FREQUENCY PRECISION LIMIT FOR GROWTH-RATE CALIBRATION

1. Premises and conventions

• Growth is layer by layer. One period of the diffracted intensity corresponds to one completed layer, so the oscillation frequency f (in 1/s) is the layer rate. Put ω = 2πf.
• The constant mean intensity is known and has been subtracted.
• M samples are taken at equal intervals T, with 0 < fT < 1/2. The record length is τ = MT.
• The oscillation is undamped, with amplitude A > 0.
• Each sample carries independent Gaussian noise of mean zero and known standard deviation σ.
• f, A and the phase φ are unknown constants.

Number the samples symmetrically about the middle of the record:

k = −(M−1)/2, −(M−3)/2, …, (M−1)/2.

The data are

y_k = s_k + w_k, s_k = A cos θ_k, θ_k = ωTk + φ.

Here φ is the phase at mid-record. Measuring phase from the first sample instead relabels the same family of signals and leaves f unchanged.

Claim. For an unbiased estimate f̂ of finite variance,

var(f̂) ≥ (1 + η) · 6σ² / [π²A²T²M(M²−1)],

where η → 0 as M|sin 2πfT| → ∞. This limit is the meaning of "many periods" used below.

2. The variance bound

Let p be the joint density of the data and (q₁, q₂, q₃) = (ω, φ, A). Since the noise is Gaussian,

ln p = const − Σ (y_k − s_k)²/(2σ²).

The scores are therefore

u_i = ∂ln p/∂q_i = (1/σ²) Σ w_k ∂s_k/∂q_i.

They have mean zero. Because E[w_k w_l] = σ²δ_kl, their covariance matrix is

J_ij = E[u_i u_j] = (1/σ²) Σ (∂s_k/∂q_i)(∂s_k/∂q_j).

Let ω̂ = 2πf̂ be unbiased, so E[ω̂] = ω for all parameter values. Differentiate this with respect to q_i. For the Gaussian density and finite variance, the derivative may be taken inside the integral:

E[ω̂ u_i] = 1 for i = 1, and 0 for i = 2, 3.

Take J invertible and form u = Σ c_i u_i with c_i = (J⁻¹)_i1. Then

cov(ω̂, u) = c₁ = (J⁻¹)₁₁,
var(u) = cᵀJc = (J⁻¹)₁₁.

The Cauchy–Schwarz inequality, cov² ≤ var(ω̂) var(u), gives

var(ω̂) ≥ (J⁻¹)₁₁.

3. The matrix J

The derivatives of the signal are

∂s_k/∂ω = −ATk sin θ_k,
∂s_k/∂φ = −A sin θ_k,
∂s_k/∂A = cos θ_k.

Use sin²θ = (1 − cos 2θ)/2, cos²θ = (1 + cos 2θ)/2 and sin θ cos θ = (sin 2θ)/2. Two sums without oscillation are needed:

Σ k = 0, S = Σ k² = M(M²−1)/12.

The oscillating sums follow from one geometric series. With β = 2ωT,

D(β) = Σ cos βk = sin(Mβ/2)/sin(β/2).

Primes denote derivatives with respect to β, so Σ k sin βk = −D′ and Σ k² cos βk = −D″. Sums of odd functions of k vanish. Since 2θ_k = βk + 2φ,

Σ cos 2θ_k = D cos 2φ
Σ sin 2θ_k = D sin 2φ
Σ k cos 2θ_k = D′ sin 2φ
Σ k sin 2θ_k = −D′ cos 2φ
Σ k² cos 2θ_k = −D″ cos 2φ.

Hence

J_ωω = (A²T²/2σ²)(S + D″ cos 2φ)
J_ωφ = −(A²T/2σ²) D′ sin 2φ
J_ωA = (AT/2σ²) D′ cos 2φ
J_φφ = (A²/2σ²)(M − D cos 2φ)
J_φA = −(A/2σ²) D sin 2φ
J_AA = (1/2σ²)(M + D cos 2φ).

4. Many periods

Write x = ωT = β/2. Differentiating D gives

D′ = (M/2) cos(Mx)/sin x − sin(Mx) cos x/(2 sin²x),

D″ = −(M²/4) sin(Mx)/sin x − (M/2) cos(Mx) cos x/sin²x + sin(Mx)[cos²x/(2 sin³x) + 1/(4 sin x)].

Let z = 1/(M|sin x|). Sines and cosines are at most 1 in magnitude, so

|D|/M ≤ z,
|D′|/M² ≤ z/2 + z²/2,
|D″|/M³ ≤ z/4 + z²/2 + 3z³/4.

All three vanish as z → 0. Now factor out the scales of the parameters:

J = (A²/2σ²) L K L, L = diag(TM^(3/2), M^(1/2), M^(1/2)/A).

The entries of K are

K₁₁ = S/M³ + (D″/M³) cos 2φ
K₁₂ = −(D′/M²) sin 2φ
K₁₃ = (D′/M²) cos 2φ
K₂₂ = 1 − (D/M) cos 2φ
K₂₃ = −(D/M) sin 2φ
K₃₃ = 1 + (D/M) cos 2φ.

Since |sin x| ≤ 1, z → 0 also forces M → ∞, and S/M³ → 1/12. Thus K → diag(1/12, 1, 1), which is invertible. Matrix inversion is continuous there, so (K⁻¹)₁₁ = (1 + η)M³/S with η → 0. Therefore

(J⁻¹)₁₁ = (2σ²/A²T²M³)(K⁻¹)₁₁ = (1 + η) · 24σ²/[A²T²M(M²−1)].

Finally f̂ = ω̂/2π, so var(f̂) = var(ω̂)/(4π²). To leading order in many periods,

var(f̂) ≥ 6σ² / [π²A²T²M(M²−1)].

This proves the claim.

The swings of the curves for φ = 0 and φ = π/2 shrink towards the leading form as more periods are recorded. Plotted is the factor 1 + η from the full matrix J against fτ, for three mid-record phases φ at fixed fT = 0.0200, with M treated as continuous.

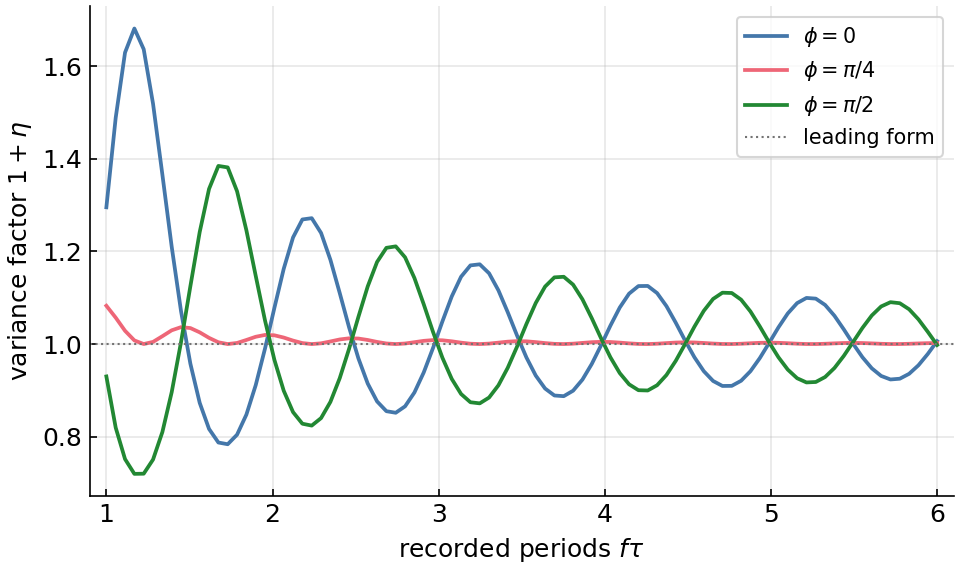

5. Scaling

Fixed T, A and σ: M(M²−1)/M³ → 1, so the lower limit on the standard deviation falls as M^(−3/2). Two powers of M in the variance come from the longer time base and one from the number of samples.

Fixed record length τ: put T = τ/M. The leading bound becomes

var(f̂) ≥ 6σ²M/[π²A²τ²(M²−1)].

If σ per sample stays unchanged and the noise stays independent, the lower limit on the standard deviation now falls as M^(−1/2) for large M.

6. Finite record with a whole number of half-periods

Let 2fTM = q be an integer. Then sin(Mx) = 0 and cos(Mx) = ε = (−1)^q, so

D = 0, D′ = εM/(2 sin x), D″ = −εM cos x/(2 sin²x).

The φ, A block of J is now diagonal. Eliminating φ and A gives

1/(J⁻¹)₁₁ = J_ωω − J_ωφ²/J_φφ − J_ωA²/J_AA
= (A²T²/2σ²)(S + D″ cos 2φ − D′²/M)
= (A²T²/2σ²)(S − Δ),

Δ = M(1 + 2ε cos 2φ cos x)/(4 sin²x).

Since |1 + 2ε cos 2φ cos x| ≤ 3,

|Δ|/S ≤ r, r = 9/[(M²−1) sin²x].

For r < 1 the matrix is invertible, and the finite-record variance bound equals the leading formula times a factor between 1/(1+r) and 1/(1−r), whatever the phase.

7. Illustration: SrTiO₃ layer rate

Take homoepitaxial SrTiO₃(001) growing at f = 0.02 unit cells/s, sampled at 1 Hz for 1000 s. Each layer is one unit cell high. The noise-to-amplitude ratio is an assumed σ/A = 0.2; the precision found is that of this model signal.

Samples: M = 1000, with T = 1 s.
Periods recorded: fτ = 20, so q = 40 and section 6 applies.
Finite-record correction: r = 5.7 × 10⁻⁴.

The leading formula gives

δf = (√6/π)(σ/A)/{T[M(M²−1)]^(1/2)} = 4.93 × 10⁻⁶ unit cells/s.

Relative to the rate, δf/f = 0.0247 %.

For thickness, take the layer height as the bulk lattice constant a = 3.905 Å (room temperature; compiled value, Yubo Zhang 2017), treated as fixed. The growth rate, expressed as room-temperature film thickness per unit time, is

v = af = 0.0781 Å/s, with δv = a δf = 1.93 × 10⁻⁵ Å/s.

If a second film is grown for another 1000 s at the same true rate, the layer count predicted from the calibration is f̂τ. Its standard deviation has the lower limit τ δf = 0.00493 unit cells, up to the finite-record factor bounded by r.